CRITICAL TRAPPED CHARGE FOR ISOLATION-EDGE LEAKAGE

1. Setup and conventions

Positive charge trapped in a trench isolation oxide attracts electrons to the p-type sidewall next to it. If the sidewall inverts between two n-type regions, the electron layer joins them. Wanted: the trapped charge at which strong inversion begins.

Premises:
• Planar sidewall; all quantities depend on the depth x alone. x = 0 is the interface, x > 0 lies in the semiconductor.
• Uniform, fully ionised acceptor density N_A, from the interface to beyond the depletion edge.
• Boltzmann statistics; thermal equilibrium; no bias between the electron layer and the p-type bulk.
• N_ot is the net number of positive elementary charges per area in the oxide. Interface traps add no further charge.
• Thick oxide: the field on the far side of the trapped charge is set to zero. Section 9 restores it.

Symbols:
• q > 0 is the elementary charge, k_B the Boltzmann constant, T the temperature.
• ε_s is the full permittivity of the semiconductor, vacuum factor included.
• ψ(x) is the electrostatic potential relative to the neutral bulk; ψ_s = ψ(0). Positive ψ means bands bent downward.
• n_i is the intrinsic density; p₀ and n₀ are the bulk hole and electron densities, with p₀n₀ = n_i².
• φ_F = (k_BT/q) ln(N_A/n_i), a positive number here.
• U = qφ_F/(k_BT) = ln(N_A/n_i).

Convention for the onset of strong inversion: the electron density at the surface equals the hole density in the bulk, n_s = p₀.

Model sidewall: boron-implanted, N_A = 10¹⁸ cm⁻³, T = 300 K. Assumed parameters: relative permittivity 12 and n_i = 10¹⁰ cm⁻³. Then U = 18.4 and φ_F = 0.476 V. The numerical results below belong to this model.

2. WRONG ATTEMPT: the result of this section is false

(a) Overall neutrality. The trapped charge is balanced by ionised acceptors in a depletion layer of width W:
  qN_ot = qN_A W.

(b) Poisson's equation in that layer gives the band bending:
  ψ_s = qN_A W²/(2ε_s).

(c) Inversion begins when the band bending reaches the Fermi potential:
  ψ_s = φ_F.

(d) Eliminate W:
  N_ot = √(2ε_s N_A φ_F/q).  [WRONG]

(e) Insert the model values:
  N_ot = 2.51 × 10¹² cm⁻².  [WRONG]

The units are right and the charge rises with doping, so neither of these checks exposes the error.

3. The symptom

Put the wrong answer back into the semiconductor and count electrons. In equilibrium,

  n_s = n₀ exp(qψ_s/k_BT), with n₀ = n_i²/N_A.

For ψ_s = φ_F the exponential equals N_A/n_i, so

  n_s = (n_i²/N_A)(N_A/n_i) = n_i.

The hole density at the surface is N_A exp(−U) = n_i as well. The surface is intrinsic: electrons and holes are equally dense there. Strong inversion requires n_s = N_A, which is larger by the factor N_A/n_i = 1.00 × 10⁸.

The electron content per area says the same. In the depletion layer the potential is ψ = ψ_s(1 − x/W)². With s = 1 − x/W and u_s = qψ_s/(k_BT), integration of the electron density over the layer gives

  N_e = n_s W ∫₀¹ exp[−u_s(1 − s²)] ds.

• At the wrong critical charge: u_s = U, n_s = n_i, N_e = 702 cm⁻².
• At ψ_s = 2φ_F: u_s = 2U, n_s = N_A, N_e = 4.89 × 10¹⁰ cm⁻².

The attempt announces a strongly inverted sidewall at a charge for which the electron layer falls short by many powers of ten.

4. The faulty line

Line (c) is at fault. Lines (a) and (b) stand, and (d) follows correctly from (a) to (c).

φ_F measures how far the Fermi level lies below the intrinsic level in the bulk. Bending the bands by φ_F brings the two levels together at the surface. A second φ_F is needed to put the Fermi level as far above the intrinsic level at the surface as it lies below it in the bulk. Line (c) must read

  ψ_s = 2φ_F.

The missing factor 2 stands under a square root, so the charge comes out wrong by √2.

5. Mended derivation

Step 1: neutrality. Apply Gauss's law to a box that reaches from the field-free oxide beyond the trapped charge to the neutral bulk. No field crosses either end, so the enclosed charge vanishes:

  qN_ot − qN_A W = 0, hence W = N_ot/N_A.

The position of the trapped charge within the oxide drops out under this premise.

Step 2: band bending. In the depletion layer the charge density is −qN_A, and Poisson's equation reads

  d²ψ/dx² = qN_A/ε_s.

At the depletion edge ψ = 0 and dψ/dx = 0. Two integrations give

  ψ(x) = qN_A(W − x)²/(2ε_s),
  ψ_s = qN_A W²/(2ε_s) = qN_ot²/(2ε_s N_A).

Step 3: onset. Set n_s = p₀:

  n₀ exp(qψ_s/k_BT) = p₀,
  ψ_s = (k_BT/q) ln(p₀/n₀) = (2k_BT/q) ln(p₀/n_i).

From neutrality of the bulk, p₀ = N_A + n₀. The relative difference between p₀ and N_A is therefore below (n_i/N_A)² = 1.00 × 10⁻¹⁶. Replace p₀ by N_A in the logarithm:

  ψ_s = 2φ_F.

Step 4: critical charge. Combine steps 2 and 3:

  qN_ot²/(2ε_s N_A) = 2φ_F,

  N_ot,crit = √(4ε_s N_A φ_F/q).

Model sidewall: N_ot,crit = 3.55 × 10¹² cm⁻², with a depletion width W = 35.5 nm. The implanted layer must be at least this deep for the premise of uniform doping to hold.

6. Check with mobile carriers kept

Steps 1 and 2 left electrons and holes out of the space charge. Put them back. With u = qψ/(k_BT), Poisson's equation becomes

  d²u/dx² = (q²/(ε_s k_BT)) [N_A + n₀e^u − p₀e^(−u)].

Multiply by 2 du/dx and integrate from the bulk, where u = 0 and du/dx = 0:

  (du/dx)² = (2q²/(ε_s k_BT)) [N_A u + n₀(e^u − 1) + p₀(e^(−u) − 1)].

At the onset e^u = p₀/n₀. The two carrier terms are then

  n₀(e^u − 1) = p₀ − n₀,
  p₀(e^(−u) − 1) = n₀ − p₀.

Their sum is zero. What remains is N_A u, the depletion term. The surface field E_s = (k_BT/q)|du/dx| thus obeys

  ε_s E_s = √(2ε_s q N_A ψ_s), with ψ_s = (k_BT/q) ln(p₀/n₀).

By Gauss's law this equals qN_ot. At the onset, the charge added by surface electrons is offset by the holes that remain near the depletion edge. The formula of step 4 therefore survives when the carriers are included, with p₀ replaced by N_A in the logarithm as before.

The same equation tests the wrong answer. Insert the charge of line (d) and solve for the surface value of u. The result is u_s = 19.42, against 2U = 36.84 at the onset. The surface electron density is 2.72 n_i, which is still far below N_A. The symptom is no artefact of the depletion approximation.

7. Size of the error in the model sidewall

• Mended: N_ot,crit = 3.55 × 10¹² cm⁻².
• Wrong: 2.51 × 10¹² cm⁻².
• Difference: 1.04 × 10¹² cm⁻².
• Relative error: the wrong value is 29.3 % too low.

The ratio wrong/mended is 1/√2. Doping, temperature, permittivity and n_i cancel from it. The error understates the tolerance of the sidewall.

A verdict that flips: take a made-up reading N_ot = 3 × 10¹² cm⁻². It lies above the wrong limit and below the mended one. The wrong limit declares the sidewall strongly inverted. The equation of section 6 gives, for this charge, a band bending of 0.704 V and n_s = 6.82 × 10¹³ cm⁻³. This is less than N_A, so strong inversion has not been reached.

The surface electron density is still many powers of ten below N_A at the wrong limit and reaches N_A only at the mended one. The curve shows n_s from the equation of section 6 against N_ot, with N_A = 10¹⁸ cm⁻³, T = 300 K, relative permittivity 12 and n_i = 10¹⁰ cm⁻³ held fixed.

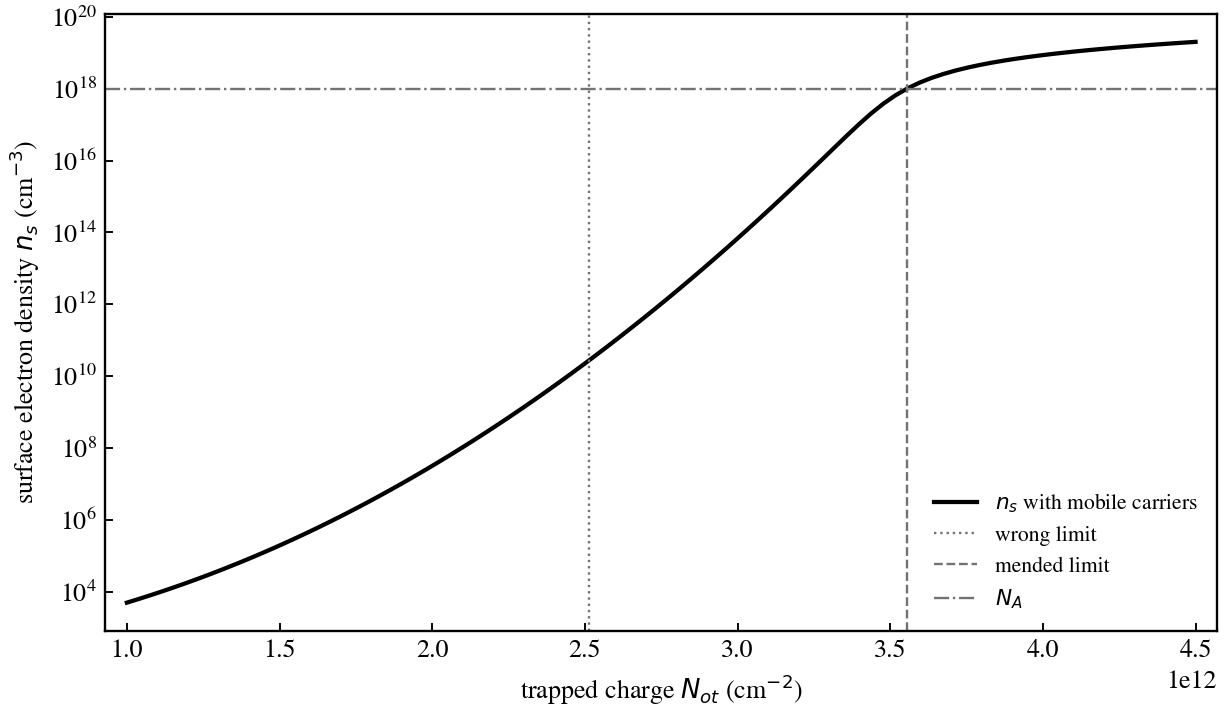

The error carries over to a projected lifetime. Let charge accumulate from zero at a constant assumed net rate of 10⁹ cm⁻² s⁻¹. The time to the onset is the critical charge divided by this rate:
• mended: 3550 s;
• wrong: 2510 s.

A constant rate makes the time proportional to the critical charge, so the lifetime is too short by the same factor 1/√2.

8. Effect of sidewall doping

At fixed T, ε_s and n_i,

  N_ot,crit ∝ √(N_A ln(N_A/n_i)).

The local exponent is

  d ln N_ot,crit / d ln N_A = 1/2 + 1/(2U).

The first term is the square-root law. The second comes from the rise of φ_F with doping. In the model sidewall the exponent is 0.527.

Critical charge at three doping levels, other parameters unchanged:
• N_A = 10¹⁷ cm⁻³: mended 1.05 × 10¹² cm⁻², wrong 7.43 × 10¹¹ cm⁻².
• N_A = 3 × 10¹⁷ cm⁻³: mended 1.88 × 10¹² cm⁻², wrong 1.33 × 10¹² cm⁻².
• N_A = 10¹⁸ cm⁻³: mended 3.55 × 10¹² cm⁻², wrong 2.51 × 10¹² cm⁻².

The wrong formula also overstates the doping needed. Suppose the sidewall must tolerate the charge N_ot,crit that the doping N_A provides. The wrong formula asks for a larger doping rN_A, fixed by

  r(U + ln r) = 2U.

Put y = U + ln r. Then r = e^(y − U), and the condition becomes

  y e^y = 2U e^U.

Its solution is y = W₀(2U e^U), where W₀ is the principal Lambert function, defined for positive argument z by W₀(z) exp(W₀(z)) = z. Hence

  r = 2U/W₀(2U e^U).

For the model sidewall r = 1.93. The prescribed doping would be 1.93 × 10¹⁸ cm⁻³ instead of 10¹⁸ cm⁻³. The factor stays below 2 because ln r is positive.

9. The gate term that was set to zero

Let a gate electrode lie on the oxide at distance t from the sidewall, and place the trapped charge at the interface. V_FB is the gate voltage for flat bands without trapped charge. Count the oxide field E_ox positive toward the semiconductor. Then

  V_G − V_FB = ψ_s + E_ox t,
  ε_s E_s − ε_ox E_ox = qN_ot.

At the onset ψ_s = 2φ_F, so

  N_ot,crit = √(4ε_s N_A φ_F/q) − ε_ox(V_G − V_FB − 2φ_F)/(qt).

At fixed voltages the second term vanishes as t → ∞; this is the thick-oxide premise. For V_G − V_FB > 2φ_F the gate helps the trapped charge and lowers the critical value.

Take assumed values t = 400 nm, relative oxide permittivity 4 and V_G − V_FB = 2 V. The gate term lowers the critical charge by 5.79 × 10¹⁰ cm⁻², or 1.63 %. This is smaller than the error made in line (c).

10. Problems

Problem 1. The n-type region touching the electron layer is held at V_R = 1 V above the p-type bulk, and the layer is in equilibrium with that region. Find the critical charge.

Solution. The bias lowers the electron density at given band bending:
  n_s = n₀ exp[q(ψ_s − V_R)/k_BT].
Setting n_s = N_A gives ψ_s = 2φ_F + V_R. Step 2 then yields
  N_ot,crit = √(2ε_s N_A(2φ_F + V_R)/q) = 5.09 × 10¹² cm⁻².
Writing φ_F for 2φ_F here makes the result 13.0 % too low. The relative error is smaller than at zero bias because V_R enters both versions alike.

Problem 2. The assumed n_i is raised tenfold at fixed T and N_A. By what factor does the critical charge change?

Solution. U falls by ln 10, and the charge varies as √U. The factor is
  √(1 − ln 10/U) = 0.935.

Problem 3. The sidewall doping is doubled. By what factor does the tolerated charge rise?

Solution. N_A contributes √2, and the logarithm contributes √(1 + ln 2/U). The product is 1.44, against 1.41 from the square-root law alone.

11. Result

For a planar, uniformly doped p-type sidewall in equilibrium, with no gate-induced field:

  N_ot,crit = √(4ε_s N_A φ_F/q), φ_F = (k_BT/q) ln(N_A/n_i).

The 4 is the product of the 2 from integrating Poisson's equation and the 2 from ψ_s = 2φ_F. A result with 2 in its place describes, in the depletion approximation, an intrinsic surface.